# Residual step in self-stopping polishing with a pressure threshold

A patterned oxide surface has raised ("up") areas and recessed ("down") areas, separated by a step $h$. It is pressed against an elastic pad at mean pressure $P_0$. The removal rate vanishes unless the local pressure exceeds a threshold $P_{th}$. This page derives the following result.

**Result.** If $P_0<P_{th}<P_0/\rho$, where $\rho$ is the area fraction of the up areas and $k$ the stiffness of the pad per unit area, a step that is initially larger than $h_{stop}$ decreases towards

$$h_{stop}=\frac{P_{th}-P_0}{(1-\rho)\,k}$$

and never falls below it. The up areas polish if and only if the initial step exceeds $h_{stop}$. The down areas are not polished at all.

## Premises and conventions

**Geometry.** All up areas lie at height $z_u$ and all down areas at height $z_d$, with $h=z_u-z_d\ge 0$. The up areas occupy the fraction $\rho$ of the surface, with $0<\rho<1$. The side walls are vertical, so $\rho$ stays constant as material is removed. Both areas consist of the same oxide, which is thick enough that no other material is exposed.

**Pad.** The pad is an elastic foundation: a set of independent springs on a rigid, flat backing parallel to the wafer. An element compressed by $\delta>0$ exerts the pressure $k\delta$. An element that is not compressed exerts none. The unit of $k$ is therefore pressure per length.

**Load.** The pad springs carry the whole load, and the forces balance at every instant. The mean pressure over up and down areas together is held at $P_0>0$.

**Removal law.** The sliding speed is constant, and the local removal rate $r$ (thickness per time) depends on the local pressure $P$ alone:

$$r(P)=0\ \text{ for } P\le P_{th},\qquad r(P)>0 \text{ and continuous for } P>P_{th}.$$

The slurry enters the model through this function. No particular form above the threshold is needed for the value of $h_{stop}$; the form matters for the time taken.

## Step 1: pressures on the up and down areas

Let $d$ be the compression of the pad over the up areas. Over the down areas the surface lies lower by $h$, so the compression there is $d-h$ if this is positive, and zero otherwise. The two pressures are

$$P_u=k\,d,\qquad P_d=k\,\max(d-h,\,0).$$

The load balance is

$$\rho P_u+(1-\rho)P_d=P_0 .$$

Its left side is zero at $d=0$ and increases continuously, strictly and without bound with $d$. Exactly one compression $d$ therefore satisfies it for each $h$. There are two cases.

**The pad touches both areas** ($d\ge h$). Inserting the pressures gives

$$\rho kd+(1-\rho)k(d-h)=P_0
\quad\Longrightarrow\quad
kd=P_0+(1-\rho)kh .$$

Hence

$$P_u=P_0+(1-\rho)kh,\qquad P_d=P_u-kh=P_0-\rho kh .$$

The assumption $d\ge h$ is the same as $P_d\ge 0$ in the last formula, which means

$$h\le h_c,\qquad h_c=\frac{P_0}{\rho k}.$$

We call $h_c$ the contact step.

**The pad touches the up areas alone** ($d<h$). Now $P_d=0$, and the load balance gives

$$P_u=\frac{P_0}{\rho}.$$

This requires $d=P_0/(\rho k)<h$, that is, $h>h_c$.

The two cases join continuously, because at $h=h_c$ the first one gives

$$P_u=P_0+(1-\rho)\frac{P_0}{\rho}=\frac{P_0}{\rho}.$$

Both are contained in one formula:

$$P_u(h)=P_0+(1-\rho)\,k\,\min(h,h_c).$$

The up pressure thus rises linearly from $P_0$ at $h=0$ to $P_0/\rho$ at $h=h_c$, and stays there for larger steps.

## Step 2: the down areas are not polished

In the first case $P_d=P_0-\rho kh\le P_0$. In the second case $P_d=0$. So $P_d\le P_0$ for every step. Since $P_0<P_{th}$, the removal law gives

$$r(P_d)=0 .$$

The height $z_d$ is constant, and the step changes through removal from the up areas alone:

$$\frac{dh}{dt}=-r(P_u)+r(P_d)=-r\big(P_u(h)\big).$$

If $r$ jumps at the threshold, this equation is understood in its integrated form, with $h(t)$ continuous.

## Step 3: the step at which removal ceases

The up areas are polished when $P_u(h)>P_{th}$. Because $P_{th}<P_0/\rho$, this inequality holds for every $h\ge h_c$. For $h<h_c$ it reads

$$P_0+(1-\rho)kh>P_{th}
\quad\Longleftrightarrow\quad
h>\frac{P_{th}-P_0}{(1-\rho)k}=h_{stop}.$$

It remains to show that $h_{stop}$ lies in the range where this formula for the pressure applies. Subtracting it from the contact step,

$$h_c-h_{stop}
=\frac{P_0}{\rho k}-\frac{P_{th}-P_0}{(1-\rho)k}
=\frac{(1-\rho)P_0-\rho P_{th}+\rho P_0}{\rho(1-\rho)k}
=\frac{P_0/\rho-P_{th}}{(1-\rho)k}.$$

The right side is positive by the condition $P_{th}<P_0/\rho$. The condition $P_0<P_{th}$ makes $h_{stop}$ positive. Thus $0<h_{stop}<h_c$: the pad touches the down areas before removal ceases.

Taking the two ranges of $h$ together,

$$r\big(P_u(h)\big)>0\quad\Longleftrightarrow\quad h>h_{stop}.$$

This proves the statement about the start. An initial step $h_0\le h_{stop}$ remains unchanged, while an initial step $h_0>h_{stop}$ begins to shrink.

## Step 4: the step tends to this value and does not pass it

Let $h_0>h_{stop}$.

**No crossing.** Suppose that $h(t_1)<h_{stop}$ at some time $t_1$. Since $h$ is continuous, there is a last time $t_*<t_1$ at which $h=h_{stop}$. Between $t_*$ and $t_1$ the step is below $h_{stop}$, so the removal rate is zero and $h$ is constant. Then $h(t_1)=h(t_*)=h_{stop}$, which contradicts the assumption.

**Convergence.** The step never increases and is bounded below by $h_{stop}$, so it has a limit $h_\infty\ge h_{stop}$. Suppose that $h_\infty>h_{stop}$. Then $h$ stays between $h_\infty$ and $h_0$, and $P_u$ stays in a closed interval above $P_{th}$. On that interval the continuous, positive function $r$ has a positive minimum $r_{min}$. The step would shrink at least at the rate $r_{min}$ for an unlimited time, and so would fall below $h_\infty$. This is a contradiction, and therefore $h_\infty=h_{stop}$.

At the end point the pressures are

$$P_u=P_{th},\qquad P_d=P_0-\rho k h_{stop}=\frac{P_0-\rho P_{th}}{1-\rho}>0 .$$

The up areas have lost the thickness $h_0-h_{stop}$ and the down areas nothing. The removal averaged over the surface is $\rho(h_0-h_{stop})$.

## Step 5: how long it takes

While $h>h_{stop}$, the rate equation can be separated. The time to go from $h_0$ to $h$ is

$$t=\int_h^{h_0}\frac{dh'}{r\big(P_u(h')\big)} .$$

Below $h_c$ we have $dP_u=(1-\rho)k\,dh$. The time to reach $h_{stop}$ itself is therefore finite if and only if $\int dP/r(P)$ converges at its lower limit $P_{th}$. Two removal laws show both outcomes. In each we take $h_0>h_c$, so that there is a first stage at constant pressure $P_0/\rho$.

**Offset law**, $r=K(P-P_{th})$ above the threshold. The first stage lasts

$$t_1=\frac{h_0-h_c}{K\,(P_0/\rho-P_{th})}.$$

In the second stage, the definition of $h_{stop}$ gives $P_u-P_{th}=(1-\rho)k\,(h-h_{stop})$, so

$$\frac{dh}{dt}=-\frac{h-h_{stop}}{\tau},\qquad \tau=\frac{1}{K(1-\rho)k}.$$

With $h=h_c$ at $t=t_1$ the solution is

$$h(t)=h_{stop}+(h_c-h_{stop})\,e^{-(t-t_1)/\tau}.$$

The residual step is approached exponentially and is not reached in finite time. A step that exceeds it by a margin $\Delta$, with $0<\Delta<h_c-h_{stop}$, is reached at

$$t_\Delta=t_1+\tau\ln\frac{h_c-h_{stop}}{\Delta}.$$

**Jump law**, $r=K_JP$ above the threshold. The first stage lasts $\rho(h_0-h_c)/(K_JP_0)$. In the second stage

$$\frac{dP_u}{dt}=(1-\rho)k\,\frac{dh}{dt}=-K_J(1-\rho)k\,P_u .$$

The pressure decays exponentially from $P_0/\rho$ and meets the threshold after a finite time. The total is

$$t_J=\frac{\rho(h_0-h_c)}{K_JP_0}+\frac{1}{K_J(1-\rho)k}\ln\frac{P_0}{\rho P_{th}} .$$

From then on removal is zero. Both laws lead to the same $h_{stop}$, as Step 4 requires.

## What the two pressure conditions do

The formula for $P_u(h)$ also settles the cases outside the stated window.

| Threshold | Consequence |
|---|---|
| $P_{th}<P_0$ | $P_u\ge P_0>P_{th}$ for every step, so removal from the up areas does not stop, even on a flat surface. |
| $P_{th}=P_0$ | $P_u>P_{th}$ for every $h>0$ and $P_d\le P_{th}$, so the step tends to zero. |
| $P_0<P_{th}<P_0/\rho$ | The step tends to $h_{stop}>0$ if it starts above this value. |
| $P_{th}\ge P_0/\rho$ | $P_u\le P_0/\rho\le P_{th}$ for every step, so polishing does not start. |

## Dependence on density and pressure

**Density.** Compare surfaces of different density under the same mean pressure $P_0$, with $P_{th}>P_0$. Differentiation gives

$$\frac{\partial h_{stop}}{\partial\rho}=\frac{P_{th}-P_0}{(1-\rho)^2k}>0,$$

so denser patterns keep a larger step. The window requires $\rho<P_0/P_{th}$. At this upper limit $1-\rho=(P_{th}-P_0)/P_{th}$, and $h_{stop}$ tends to $P_{th}/k$. As $\rho\to 0$ it tends to $(P_{th}-P_0)/k$. Hence, over all densities that polish,

$$\frac{P_{th}-P_0}{k}<h_{stop}<\frac{P_{th}}{k}.$$

**Pressure.** Solving the result for the mean pressure that leaves a chosen step $h_t$ gives

$$P_0=P_{th}-(1-\rho)k\,h_t,\qquad 0<h_t<\frac{P_{th}}{k}.$$

The bounds on $h_t$ are equivalent to $\rho P_{th}<P_0<P_{th}$, which is the window itself. If polishing has come to rest at one pressure, and the pressure is then raised to a value still below $P_{th}$, the new $h_{stop}$ is smaller than the step present. By Step 3 the up areas start to polish again, and by Step 4 the step tends to the new value.

## Numerical illustration

Take a model of an oxide surface polished with a ceria slurry that contains a polymer additive. The slurry is represented by the offset law. The initial step is $h_0=$ 500 nm, the density is $\rho=$ 0.5, and the mean pressure is $P_0=$ 20 kPa. Three parameters are assumed: the threshold $P_{th}=$ 25 kPa, the pad stiffness $k=$ 0.1 kPa/nm, and the rate coefficient $K=$ 0.3 nm/(s kPa). The results below belong to this model.

**Window.** The limit $P_0/\rho$ is 40 kPa. The threshold lies between $P_0$ and this limit, so the result applies.

**Residual step.** The formula gives

$h_{stop}=(P_{th}-P_0)/[(1-\rho)k]=$ 100 nm.

The initial step is larger, so the up areas start to polish. The contact step is $h_c=$ 400 nm, which is smaller than $h_0$, so both stages occur.

$h$ is varied from 0 to 500 nm in the plot of the pressures $P_u$ and $P_d$, with $P_0=$ 20 kPa, $\rho=$ 0.5 and $k=$ 0.1 kPa/nm held fixed. The up pressure exceeds the threshold $P_{th}=$ 25 kPa only for steps larger than $h_{stop}$, while the down pressure stays below it throughout. At $h_c$ the down pressure reaches zero and the up pressure becomes constant.

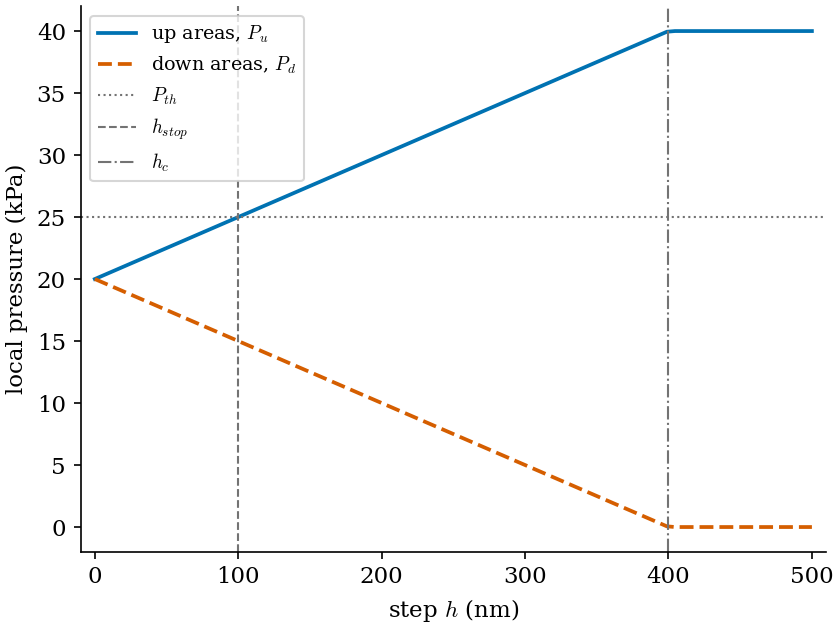

**Balance at the end point.** The up areas carry 25 kPa and the down areas 15 kPa. Weighted with $\rho$ and $1-\rho$, these pressures add up to $P_0$. The up areas have lost 400 nm of oxide, and the removal averaged over the surface is 200 nm.

**Time.** The first stage runs at 4.50 nm/s and lasts 22.2 s. The time constant of the second stage is $\tau=$ 66.7 s. The step comes within 10 nm of $h_{stop}$ after a total of 249 s.

For comparison, let the jump law have the same rate in the first stage, which fixes $K_J=$ 0.113 nm/(s kPa). Removal then ceases completely after 106 s, at the same residual step.

**Lower target.** To leave a step of 20 nm instead, the mean pressure must be 24 kPa, which is still below the threshold.